Electrons in a thin silicon channel are deflected by vibrations of a nearby oxide (remote phonons) and by short-range defects. If you could weaken only one, which should it be? This model map, with defect strength chosen and screening and energy exchange with the phonons neglected, answers separately for slow and fast electrons.

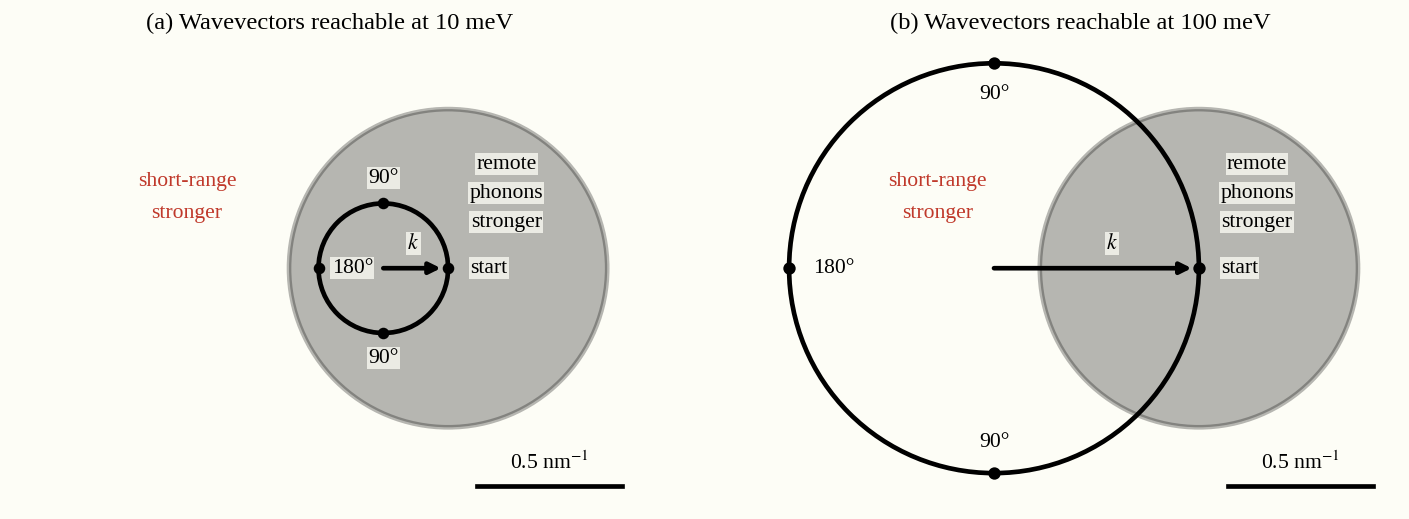

**1. Read the black circle.** Its radius is the wavevector $k$. Energy is conserved, so a deflected electron lands somewhere on the circle.

**2. Measure from "start".** The straight distance to the landing point is the wavevector change $q$. The oxide's field fades at large $q$, while defects act equally at every $q$. Hence the grey disc, the same in both panels.

**3. Choose.** In (a), check which region holds the 180° point, the farthest landing place. That settles every other angle too: weaken the phonons.

In (b), follow the circle from "start" to where it leaves the grey. Only gentler deflections than this belong to the phonons, and they cost little forward motion. For these electrons, weaken the defects.

**4. Find where phonons lose their monopoly.** The circle must just reach the disc's edge. Using the scale bar, compare its diameter in (a) with the disc's radius. Since $E\propto k^2$,

$$E\approx10\ \text{meV}\times\left(\frac{0.55}{0.45}\right)^2\approx15\ \text{meV}.$$

Above this, defects take over backward scattering first.